Dear colleague,

Five pressures and densities of saturated potassium vapour determine an enthalpy and an entropy of association once we fix which clusters the vapour contains and how their association constants are related. I infer them below for two models, carry the errors of the readings through to them, and derive a further measurement that separates the models.

**The readings**

The values are made for this exercise and rounded as data are. What I infer from them belongs to the models and to these numbers, and is no statement about real potassium.

| $T$ (K) | pressure $p$ (kPa) | vapour density $\rho$ (kg/m³) |
|---|---|---|
| 1000 | 75.12 | 0.3746 |
| 1100 | 186.3 | 0.8573 |
| 1200 | 392.7 | 1.683 |
| 1300 | 734.6 | 2.954 |
| 1400 | 1252 | 4.734 |

I take the temperatures as free of error. Each density and each pressure carries an independent random error, rounding included, with relative standard deviations $s_\rho$ = 0.1 % and $s_p$ = 0.05 %. The atomic mass is 39.098 amu, $M$ is the corresponding molar mass, and the standard pressure is $p^\circ$ = 100 kPa.

**What a reading measures**

My premise is that the vapour is an ideal-gas mixture of clusters $A_n$ of $n$ atoms in chemical equilibrium. The condensed phase sets the pressure and enters in no other way. With partial pressures $p_n$, the chemical potentials are $\mu_n=\mu_n^\circ(T)+RT\ln(p_n/p^\circ)$. Equilibrium of the step $A_{n-1}+A=A_n$ requires $\mu_n=\mu_{n-1}+\mu_1$, so

$$p_n=K_n\,p_{n-1}\,p_1,\qquad K_np^\circ=\exp(-\Delta G_n^\circ/RT),$$

where $\Delta G_n^\circ=\mu_n^\circ-\mu_{n-1}^\circ-\mu_1^\circ$ and $K_n$ is an inverse pressure.

Let $n_0$ be the amount of atoms, free or bound, in the volume $V$, and let $c=n_0/V=\rho/M$. The pressure counts clusters and the density counts atoms: $p=\sum p_n$ and $cRT=\sum np_n$. The mean cluster size $\bar n$ and the compression factor $Z=pV/(n_0RT)$ therefore obey

$$\bar n=\frac1Z=\frac{\rho RT}{Mp}.$$

Each row of the table thus gives the excess size $y=\bar n-1$ before any choice of the $K_n$.

**Two models and their inversion**

In the *dimer model*, $K_2=K$ and larger clusters are absent. Then $p=p_1+Kp_1^2$ and $cRT=p_1+2Kp_1^2$, so $y=p_2/p$. Putting $p_2=yp$ and $p_1=(1-y)p$ into $p_2=Kp_1^2$ gives, for $0<y<1$,

$$K_{\rm d}=\frac{y}{(1-y)^2\,p}.$$

In the *chain model*, every step has the same constant $K$, so $p_n=K^{n-1}p_1^n$. With $x=Kp_1<1$, the geometric series and its derivative give

$$p=\frac{p_1}{1-x},\qquad cRT=\frac{p_1}{(1-x)^2}.$$

Hence $\bar n=1/(1-x)$ and $Kp=x/(1-x)$. Eliminating $x$,

$$\bar n=1+Kp,\qquad Z=\frac1{1+Kp},\qquad K_{\rm c}=\frac yp .$$

In both models $y=Kp+O(p^2)$ and $p=cRT+O(c^2)$. Comparison with $Z=1+Bc+\dots$ gives the same apparent second virial coefficient,

$$B=-KRT.$$

The two models extract different values of $K$ from one reading at finite pressure, and so different values of $B$.

**Errors of the constants**

I propagate errors to first order. At fixed temperature $\delta\ln\bar n=\delta\ln\rho-\delta\ln p$ and $\delta y=(1+y)\,\delta\ln\bar n$. Define $L=\ln(Kp^\circ)$ and the gain $g=\partial L/\partial\ln\bar n$ at fixed $p$. Differentiating the two inversions gives

$$g_{\rm d}=\frac{(1+y)^2}{y(1-y)},\qquad g_{\rm c}=\frac{1+y}{y}.$$

The pressure enters through $y$ and again through the factor $1/p$, so

$$\delta L=g\,\delta\ln\rho-(g+1)\,\delta\ln p,\qquad \sigma^2=g^2s_\rho^2+(g+1)^2s_p^2 .$$

Here $\sigma$ is the standard error of $L$, which is the relative error of $K$. Both gains grow as $1/y$ for small $y$, because $y$ is the difference between a measured ratio and unity. The dimer gain is 19.8 at the lowest temperature and 11.5 at the highest.

| $T$ (K) | $y$ | $K_{\rm d}$ (MPa⁻¹) | $\sigma_{\rm d}$ (%) | $K_{\rm c}$ (MPa⁻¹) | $\sigma_{\rm c}$ (%) |
|---|---|---|---|---|---|
| 1000 | 0.0605 | 0.912 | 2.2 | 0.805 | 2.0 |
| 1100 | 0.0764 | 0.481 | 1.9 | 0.410 | 1.6 |
| 1200 | 0.0937 | 0.290 | 1.6 | 0.239 | 1.3 |
| 1300 | 0.1117 | 0.193 | 1.4 | 0.152 | 1.1 |
| 1400 | 0.1257 | 0.131 | 1.3 | 0.100 | 1.0 |

**Enthalpy and entropy**

I take the standard enthalpy $\Delta H$ and entropy $\Delta S$ of an association step as constant over the range of the readings. With $u=1/T$,

$$L=\frac{\Delta S}{R}-\frac{\Delta H}{R}\,u .$$

Give reading $i$ the fixed weight $w_i=1/\sigma_i^2$. Let $W=\sum w_i$, let $\bar u$, $\bar L$ and $\bar g$ be weighted means, and let $Q=\sum w_i(u_i-\bar u)^2$. Minimising $\chi^2$, the weighted sum of squared residuals, gives

$$\Delta H=-\frac RQ\sum_i w_i(u_i-\bar u)L_i,\qquad \Delta S=R\bar L+\bar u\,\Delta H .$$

Both are linear in the independent $L_i$, whose variances are $1/w_i$. The mean $\bar L$ has variance $1/W$, and it is uncorrelated with $\Delta H$ because $\sum w_i(u_i-\bar u)=0$. It follows that

$$\sigma_H^2=\frac{R^2}{Q},\qquad \sigma_S^2=R^2\left(\frac1W+\frac{\bar u^2}{Q}\right),\qquad \operatorname{cov}(\Delta H,\Delta S)=\frac{R^2\bar u}{Q}.$$

The fitted $L$ at any $u$ has variance $1/W+(u-\bar u)^2/Q$, which is also the squared relative error of the fitted $B$.

| | dimer model | chain model |
|---|---|---|
| $\Delta H$ (kJ/mol) | -55.87 ± 0.65 | -60.25 ± 0.55 |
| $\Delta S$ (J/(mol K)) | -75.91 ± 0.53 | -81.24 ± 0.44 |
| correlation coefficient | 0.994 | 0.994 |
| $B$ at 1200 K (cm³/mol) | -2924 ± 22 | -2386 ± 15 |
| $\chi^2$ | 1.98 | 1.73 |

The correlation is close to one, so you need the covariance when you compute the error of $K$ from these two parameters.

**A common calibration error**

Suppose that all your densities are too high by the same fraction $\varepsilon$. Each $L_i$ then moves by $g_i\varepsilon$, and the linear estimators move by

$$\delta(\Delta H)=-\frac{R\varepsilon}{Q}\sum_i w_i(u_i-\bar u)g_i,\qquad \delta(\Delta S)=R\varepsilon\bar g+\bar u\,\delta(\Delta H).$$

The gain varies with temperature, so a constant scale error tilts the line. For an assumed $\varepsilon$ = 0.3 %, the dimer parameters shift by -0.70 kJ/mol and -0.22 J/(mol K), and the chain parameters by -0.72 kJ/mol and -0.30 J/(mol K). In each model the enthalpy shift exceeds $\sigma_H$ in magnitude. Repeating the whole series $N$ times multiplies both $Q$ and the sum above by $N$: it divides $\sigma_H$ by $\sqrt N$ and leaves the shift as it is.

**Telling the models apart**

Five readings and two parameters leave three degrees of freedom, so a correct model has an expected $\chi^2$ of 3. Both fits lie below this, and the readings reject neither. Yet the enthalpies differ by 4.4 kJ/mol, more than five times either standard error. The reason lies in

$$\ln(K_{\rm d}/K_{\rm c})=-2\ln(1-y).$$

A straight line in $u$, fitted to this difference with the dimer weights, leaves a $\chi^2$ of 0.44. Since that is below one, the difference is linear in $u$ to within every error bar, and the fit absorbs it into $\Delta H$ and $\Delta S$.

A change of pressure at fixed temperature leaves $K$ unchanged and cannot be absorbed in this way. Measure the excess size $y'$ of the unsaturated vapour at 1400 K and half the saturation pressure $p$, and form

$$D=y'-\tfrac12y$$

with the saturated value $y$. In the chain model $y$ is proportional to pressure, so $D=0$. In the dimer model $y'/(1-y')^2=K_{\rm d}p/2$, whose root below one is

$$y'=1-\frac{2}{1+\sqrt{1+2K_{\rm d}p}}.$$

The last reading then predicts $y'$ = 0.0710 and $D$ = 0.0081. If the new reading has independent errors of the same relative size as the others,

$$\sigma_D^2=(s_\rho^2+s_p^2)\left[(1+y')^2+\tfrac14(1+y)^2\right],$$

which gives $\sigma_D$ = 0.0014. The calibration error multiplies $1+y$ and $1+y'$ by $1+\varepsilon$ and so shifts $D$ by $\varepsilon(\tfrac12+D)$ = 0.0015, less than a quarter of the gap between the two predictions. One density reading at 1400 K and 626 kPa therefore tests two predictions that lie 6.0 standard errors apart.

The test by a change of pressure extends to any fraction $f$ of the saturation pressure, with $D=y'-fy$, which I plot at 1400 K with each model's $K$ fixed by the last reading. The chain model gives zero throughout, while the dimer prediction vanishes at both ends and peaks close to $f=\tfrac12$. There it stands well above both the standard error $\sigma_D$ and the shift from a calibration error of $\varepsilon$ = 0.3 %, each evaluated for the dimer model at the same $f$.

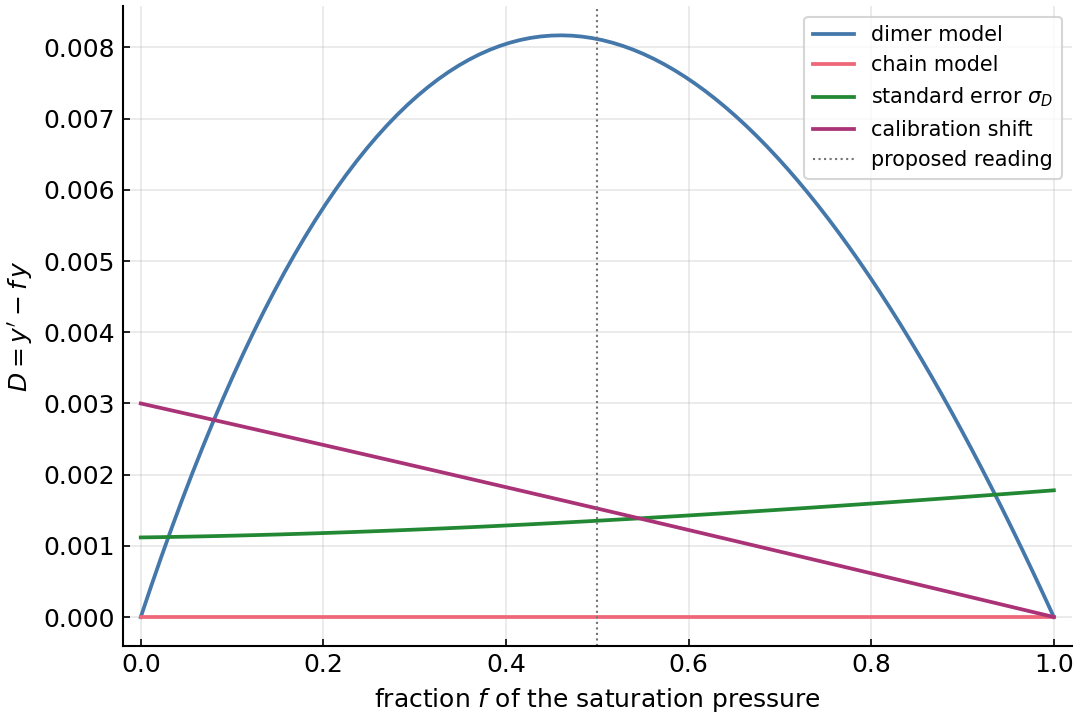

With best regards